# Choosing β for a level 0.3 hartree deeper

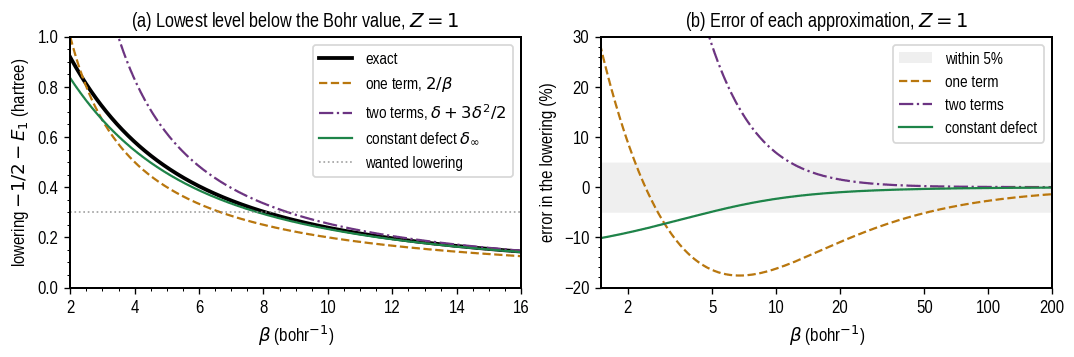

*Tendai and Marit need a test case for a computer program: a model atom whose lowest level lies 0.3 hartree below the Bohr value. The model is an electron around a fixed nucleus of charge $Z=1$, with an extra point interaction at the nucleus set by $\beta$. Ordinary hydrogen is the limit $\beta\to\infty$, where the lowering vanishes.*

**Tendai:** I'd take the short formula, lowering $=2/\beta$. For 0.3 hartree that gives $\beta=2/0.3\approx6.7$ bohr$^{-1}$. The orange curve is below the black one there, so the formula falls short, and our level won't be deep enough.

**Marit:** I read the same gap the other way. Our level will be too deep.

**Tendai:** But orange shows less lowering than the exact curve.

**Marit:** Yes, at the same $\beta$. Find where orange meets the dotted line in panel (a). That's your setting. Now keep $\beta$ fixed and go straight up to black, because the model obeys the black curve. What lowering do you get?

**Tendai:** About 0.36. So we overshoot by 0.06 hartree, a fifth of what we wanted. The formula promises too little, so I turned $\beta$ down too far to make up for it.

**Marit:** Panel (b) agrees. Your setting sits almost at the bottom of the orange dip.

**Tendai:** The dip is between 17 and 18%, though, not 20%.

**Marit:** It's the same gap with a different divisor. Panel (b) divides by the exact lowering, $0.06/0.36\approx17\%$. You divided by the target, $0.06/0.30=20\%$.

**Tendai:** Then the purple curve should fail in the opposite direction. It lies above black, so it meets the dotted line too far right. Dropping from there to black gives a level that isn't deep enough.

**Marit:** Right. So which $\beta$ do we enter?

**Tendai:** The one where black itself meets the dotted line. I'll read it off the axis in panel (a).

**Marit:** Take that value across to panel (b), and mind the logarithmic axis. Only one of the three approximations is inside the grey band there.

**Tendai:** Green, the constant defect. What does it hold constant?

**Marit:** The levels can be written as $-1/[2(n-\delta_n)^2]$, with $n=1$ for the lowest. The shift $\delta_n$ hardly changes from level to level, so green uses its limit for high levels, $\delta_\infty$, even for $n=1$. Our target needs a shift of 0.209, and at the black crossing green's is 0.205. Purple's $\delta$ is an estimate meant for large $\beta$. Here it gives 0.243, which is why purple runs high.

**Tendai:** So for this target, we set $\beta$ from the black crossing. If we want a quick formula as a check, we use green, and expect its $\beta$ to come out slightly low, since green runs just under black.